\section{Polaron shift of a confined level}
\label{app:confined-polaron}

A carrier of mass $M$ in an isotropic harmonic well of frequency $\Omega$ is coupled to dispersionless longitudinal optical phonons of frequency $\omega$. The Hamiltonian is
\begin{equation}
H=\frac{p^2}{2M}+\frac{M\Omega^2r^2}{2}+\sum_{\mathbf q}\hbar\omega\, b_{\mathbf q}^\dagger b_{\mathbf q}
+\sum_{\mathbf q}\left(V_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}b_{\mathbf q}+\mathrm{h.c.}\right),
\label{eq:H}
\end{equation}
with the zero-point energy of the phonons left out. The Fr\"ohlich coupling in a volume $\mathcal V$ is
\begin{equation}
|V_{\mathbf q}|^2=\frac{\hbar\omega\,e^2\kappa}{2\varepsilon_{\mathrm v}\mathcal V q^2},
\qquad \kappa=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_{\mathrm s}},
\label{eq:V}
\end{equation}
where $\varepsilon_{\mathrm v}$ is the vacuum permittivity, and $\varepsilon_\infty$ and $\varepsilon_{\mathrm s}$ are the relative high-frequency and static dielectric constants. The polar medium is taken as unbounded, so the well confines the carrier and leaves the phonons unchanged. The phonons start in their vacuum state.

The uncoupled ground state $|0\rangle$ has energy $E_0=3\hbar\Omega/2$ and density
\begin{equation}
\rho(\mathbf r)=\frac{e^{-r^2/l^2}}{\pi^{3/2}l^3},\qquad l^2=\frac{\hbar}{M\Omega}.
\label{eq:rho}
\end{equation}
The polaron shift is the ground-state energy of $H$ minus $E_0$. The polaron radius and the Fr\"ohlich constant are
\begin{equation}
r_{\mathrm p}=\sqrt{\frac{\hbar}{2M\omega}},\qquad
\alpha=\frac{e^2\kappa}{8\pi\varepsilon_{\mathrm v}\,\hbar\omega\, r_{\mathrm p}}.
\label{eq:alpha}
\end{equation}

The setting is a hole in a CdSe nanocrystal of radius $R=2$ nm. The compiled values for wurtzite CdSe at 300 K are $\varepsilon_{\mathrm s}=9.5$ and $\varepsilon_\infty=6.1$ (Rakita 2019). The phonon energy $\hbar\omega=26$ meV and the spacing $\hbar\Omega=30$ meV between the $s$-like and $p$-like hole levels are assumed. The length $l$ is fixed by giving the Gaussian the mean square radius of the lowest state in a hard-walled sphere,
\begin{equation}
\frac32\,l^2=R^2\left(\frac13-\frac1{2\pi^2}\right),
\label{eq:l}
\end{equation}
so $l=0.868$ nm. The spacing and $l$ together set $M=\hbar/(\Omega l^2)=3.37$ electron masses. This $M$ is a parameter of the model and not a band mass of CdSe. The energies below belong to this model.

\subsection{A wrong attempt: the hole level treated as isolated}

\textbf{This derivation gives a wrong answer for the setting.} It replaces the operator $e^{i\mathbf q\cdot\mathbf r}$ by its ground-state average,
\begin{equation}
e^{i\mathbf q\cdot\mathbf r}\;\longrightarrow\;\rho_{\mathbf q}=\langle0|e^{i\mathbf q\cdot\mathbf r}|0\rangle=e^{-q^2l^2/4}.
\label{eq:fault}
\end{equation}
With $B_{\mathbf q}=b_{\mathbf q}+V_{\mathbf q}^*\rho_{\mathbf q}^*/\hbar\omega$, completing the square gives
\begin{equation}
H_{\mathrm{iso}}=E_0+\sum_{\mathbf q}\hbar\omega\,B_{\mathbf q}^\dagger B_{\mathbf q}-S\hbar\omega,
\qquad S=\sum_{\mathbf q}\frac{|V_{\mathbf q}|^2|\rho_{\mathbf q}|^2}{(\hbar\omega)^2}.
\label{eq:Hiso}
\end{equation}
Since $1/q^2$ is the Fourier transform of $1/(4\pi r)$, the Huang--Rhys factor $S$ is a Coulomb integral,
\begin{equation}
S\hbar\omega=\frac{e^2\kappa}{8\pi\varepsilon_{\mathrm v}}
\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\label{eq:S}
\end{equation}
For the Gaussian density the double integral equals $\sqrt{2/\pi}/l$, and therefore
\begin{equation}
S=\sqrt{\frac2\pi}\,\frac{\alpha r_{\mathrm p}}{l}.
\label{eq:Sgauss}
\end{equation}
The vacuum of the $b_{\mathbf q}$ is a coherent state of the $B_{\mathbf q}$ with mean total occupation $S$. A carrier injected into the phonon vacuum then has lines at $E_0-S\hbar\omega+n\hbar\omega$ with the Poisson weights
\begin{equation}
P_n=e^{-S}\frac{S^n}{n!}.
\label{eq:poisson}
\end{equation}
In the setting $S=1.49$, and the attempt ends with a polaron shift of $-S\hbar\omega=-38.8$ meV and a zero-phonon weight of $0.225$. \textbf{These are the wrong answers.}

\subsection{The symptom}

Let the well widen at fixed $M$. Then $l\to\infty$ and $\Omega\to0$, and Eq.~\eqref{eq:Sgauss} makes the shift vanish. A free carrier at rest has a shift that does not vanish. To second order in $V_{\mathbf q}$ it is
\begin{equation}
-\sum_{\mathbf q}\frac{|V_{\mathbf q}|^2}{\hbar\omega+\hbar^2q^2/2M}
=-\frac{e^2\kappa}{4\pi^2\varepsilon_{\mathrm v}}\int_0^\infty\frac{dq}{1+r_{\mathrm p}^2q^2}
=-\alpha\hbar\omega .
\label{eq:free}
\end{equation}
The attempted shift $-S\hbar\omega$ is also of second order in $V_{\mathbf q}$, so the strength of the coupling does not explain the difference.

The symptom is present in the nanocrystal itself. With $\lambda=\Omega/\omega$, Eqs.~\eqref{eq:rho} and \eqref{eq:alpha} give $l^2/r_{\mathrm p}^2=2/\lambda$, hence
\begin{equation}
S=\alpha\sqrt{\frac{\lambda}{\pi}} .
\label{eq:Salpha}
\end{equation}
For $\lambda<\pi$ the attempt gives the confined carrier a smaller shift than the free one. Here $\lambda=1.15$ and $\alpha=2.46$, so the attempted $38.8$ meV stands against $\alpha\hbar\omega=64.1$ meV.

\subsection{The faulty line}

The fault is the replacement \eqref{eq:fault}. It discards the matrix elements of $e^{i\mathbf q\cdot\mathbf r}$ that lift the carrier to a higher level while a phonon is emitted. In second-order perturbation theory such a process, ending $n$ shells up, has the energy denominator $\hbar\omega+n\hbar\Omega$, while the retained process has $\hbar\omega$. The discarded terms lose their weight when $\Omega\gg\omega$. In the setting the denominator for $n=1$ is just $1+\lambda=2.15$ times the retained one.

Equations \eqref{eq:Hiso}--\eqref{eq:poisson} follow correctly from the replacement. They solve the problem of a single level, and the hole level in the setting is not single on the scale of $\hbar\omega$.

\subsection{The mended derivation}

Keep $e^{i\mathbf q\cdot\mathbf r}$ as an operator and consider, for imaginary time $T>0$,
\begin{equation}
A(T)=\langle0,\mathrm{vac}|e^{-HT/\hbar}|0,\mathrm{vac}\rangle .
\label{eq:A}
\end{equation}
Expanding in eigenstates of $H$ gives $A(T)\le e^{-ET/\hbar}$, where $E$ is the ground-state energy. The phonons enter $H$ as linearly driven oscillators and can be integrated out along each path of the carrier:
\begin{equation}
A(T)=e^{-E_0T/\hbar}\left\langle e^{\Phi}\right\rangle,\quad
\Phi=\sum_{\mathbf q}\frac{|V_{\mathbf q}|^2}{\hbar^2}\int_0^{T}\!d\tau\int_0^{\tau}\!d\tau'\,
e^{-\omega(\tau-\tau')}e^{i\mathbf q\cdot[\mathbf r(\tau)-\mathbf r(\tau')]} .
\label{eq:Phi}
\end{equation}
The average runs over oscillator paths with the positive, normalised weight that belongs to $|0\rangle$. The terms $\mathbf q$ and $-\mathbf q$ combine to make $\Phi$ real. Jensen's inequality $\langle e^\Phi\rangle\ge e^{\langle\Phi\rangle}$ then yields
\begin{equation}
E\le E_0-\frac{\hbar\langle\Phi\rangle}{T}.
\label{eq:jensen}
\end{equation}

Each Cartesian coordinate is Gaussian with $\langle x(\tau)x(\tau')\rangle=\tfrac12l^2e^{-\Omega s}$, where $s=\tau-\tau'$. Consequently
\begin{equation}
\left\langle e^{i\mathbf q\cdot[\mathbf r(\tau)-\mathbf r(\tau')]}\right\rangle
=\exp\left[-\frac{q^2l^2}{2}\left(1-e^{-\Omega s}\right)\right].
\label{eq:corr}
\end{equation}
For $s\to\infty$ this becomes $|\rho_{\mathbf q}|^2$, the factor used in the attempt. At finite $s$ the effective squared length is $l^2(1-e^{-\Omega s})$. The sum over $\mathbf q$ scales as the inverse of the length, so it equals $S(\hbar\omega)^2/\sqrt{1-e^{-\Omega s}}$. Taking $T\to\infty$ and setting $u=\omega s$ gives
\begin{equation}
E-E_0\le-S\hbar\omega\,F(\lambda),\qquad
F(\lambda)=\int_0^\infty\frac{e^{-u}\,du}{\sqrt{1-e^{-\lambda u}}}.
\label{eq:F}
\end{equation}
The substitution $y=e^{-\lambda u}$ turns the integral into a beta function:
\begin{equation}
F(\lambda)=\frac1\lambda\int_0^1y^{1/\lambda-1}(1-y)^{-1/2}dy
=\frac{\sqrt\pi\;\Gamma(1+1/\lambda)}{\Gamma(\tfrac12+1/\lambda)} .
\label{eq:Fgamma}
\end{equation}

Expanding the inverse square root in Eq.~\eqref{eq:F} shows what the attempt lost:
\begin{equation}
F(\lambda)=\sum_{n=0}^\infty\frac{1}{4^n}\binom{2n}{n}\frac1{1+n\lambda}.
\label{eq:series}
\end{equation}
Shell $n$ carries the probability $e^{-a}a^n/n!$ with $a=q^2l^2/2$, and the sum over $\mathbf q$ turns this into the coefficient $4^{-n}\binom{2n}{n}$. Thus $-S\hbar\omega F$ is also the shift of second-order perturbation theory. The term $n=0$ is the isolated-level result, and every further term is positive.

Two limits test the formula. For $\lambda\to\infty$, $F=1+2\ln2/\lambda+O(\lambda^{-2})$, which returns the isolated level. For $\lambda\to0$, $F\sqrt{\lambda/\pi}\to1$, and Eq.~\eqref{eq:Salpha} gives $SF\to\alpha$, the free-carrier value. In between, with $x=1/\lambda$, log-convexity of the gamma function gives $\Gamma(x+\tfrac12)^2\le\Gamma(x)\Gamma(x+1)$ and hence $SF\ge\alpha$. The confined carrier is therefore lowered by at least $\alpha\hbar\omega$, which rules out the attempted value.

\subsection{The size of the error in the nanocrystal}

In the setting $F=1.89$, and Eq.~\eqref{eq:F} places the polaron shift at or below
\begin{equation}
-S\hbar\omega F=-73.5\ \mathrm{meV}.
\label{eq:answer}
\end{equation}
The attempt misses at least $34.7$ meV, which is at least $47.2$\,\% of the magnitude of the shift. To second order in the coupling these figures are the error itself. The Poisson weights \eqref{eq:poisson} rest on the same replacement, so the quoted zero-phonon weight has lost its derivation too.

The table varies the assumed spacing at fixed $l$. The factor $S$ then stays the same, and $M$ follows from $M=\hbar/(\Omega l^2)$.
\begin{center}
\begin{tabular}{cccc}
$\hbar\Omega$ (meV) & $\lambda$ & $F$ & $-S\hbar\omega F$ (meV)\\ \hline
15 & 0.577 & 2.51 & $-97.3$\\
30 & 1.15 & 1.89 & $-73.5$\\
100 & 3.85 & 1.32 & $-51.3$\\
800 & 30.8 & 1.04 & $-40.5$
\end{tabular}
\end{center}

A sufficient spacing follows from the curvature of $\ln F$. Its second derivative with respect to $x$ is $\psi'(1+x)-\psi'(\tfrac12+x)$, which is negative because the trigamma function $\psi'$ decreases for positive argument. With $F=1$ and slope $2\ln2$ at $x=0$, this gives $F\le4^{1/\lambda}$. The second-order correction to the isolated-level shift stays within 10\,\% of $S\hbar\omega$ if $\hbar\Omega\ge378$ meV.

How does the shift pass from the free-carrier value to that of an isolated level as the spacing grows? The figure plots the magnitude of the second-order shift and of these two limits against $\hbar\Omega$, with $l=0.868$ nm, $\hbar\omega=26$ meV and the dielectric constants of the setting held fixed, so that $M$ and $\alpha$ change with the spacing. The second-order curve lies above both limits, approaching $\alpha\hbar\omega$ at small spacing and $S\hbar\omega$ at large spacing, and the vertical line marks the sufficient spacing just derived.

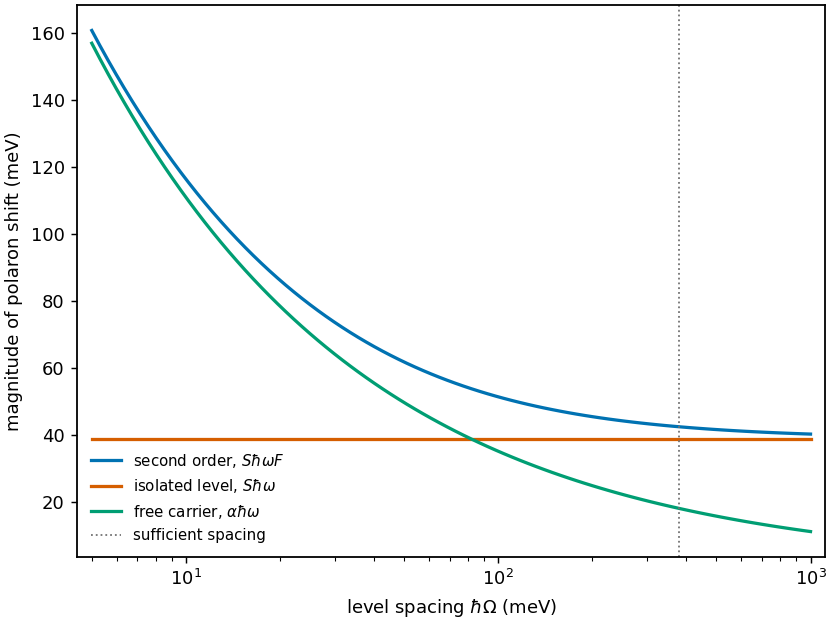

\subsection{The same slip for an electron--hole pair}

For a pair in a product state, with the attraction between electron and hole left out, the isolated-level formula \eqref{eq:S} holds with $\rho=\rho_{\mathrm e}-\rho_{\mathrm h}$. Gaussians of lengths $l_{\mathrm e}$ and $l_{\mathrm h}$ give
\begin{equation}
S_{\mathrm X}\hbar\omega=\frac{e^2\kappa}{8\pi\varepsilon_{\mathrm v}}
\left[\sqrt{\frac2\pi}\left(\frac1{l_{\mathrm e}}+\frac1{l_{\mathrm h}}\right)
-\frac{4}{\sqrt{\pi(l_{\mathrm e}^2+l_{\mathrm h}^2)}}\right],
\label{eq:SX}
\end{equation}
which vanishes for $l_{\mathrm e}=l_{\mathrm h}$. The coupling is a sum of one-particle operators, so a phonon is emitted with both carriers left in place, with the electron lifted, or with the hole lifted. These final states are orthogonal, and the second-order shift is
\begin{equation}
\Delta E_{\mathrm X}=-S_{\mathrm X}\hbar\omega
-S_{\mathrm e}\hbar\omega\left[F(\lambda_{\mathrm e})-1\right]
-S_{\mathrm h}\hbar\omega\left[F(\lambda_{\mathrm h})-1\right],
\label{eq:EX}
\end{equation}
where $S_{\mathrm e}$ and $S_{\mathrm h}$ are the one-carrier factors. Take equal lengths $l$, the hole spacing of the setting and an assumed electron spacing of 800 meV. The isolated-level formula then predicts no shift, while Eq.~\eqref{eq:EX} gives $-36.4$ meV, of which the hole contributes $-34.7$ meV.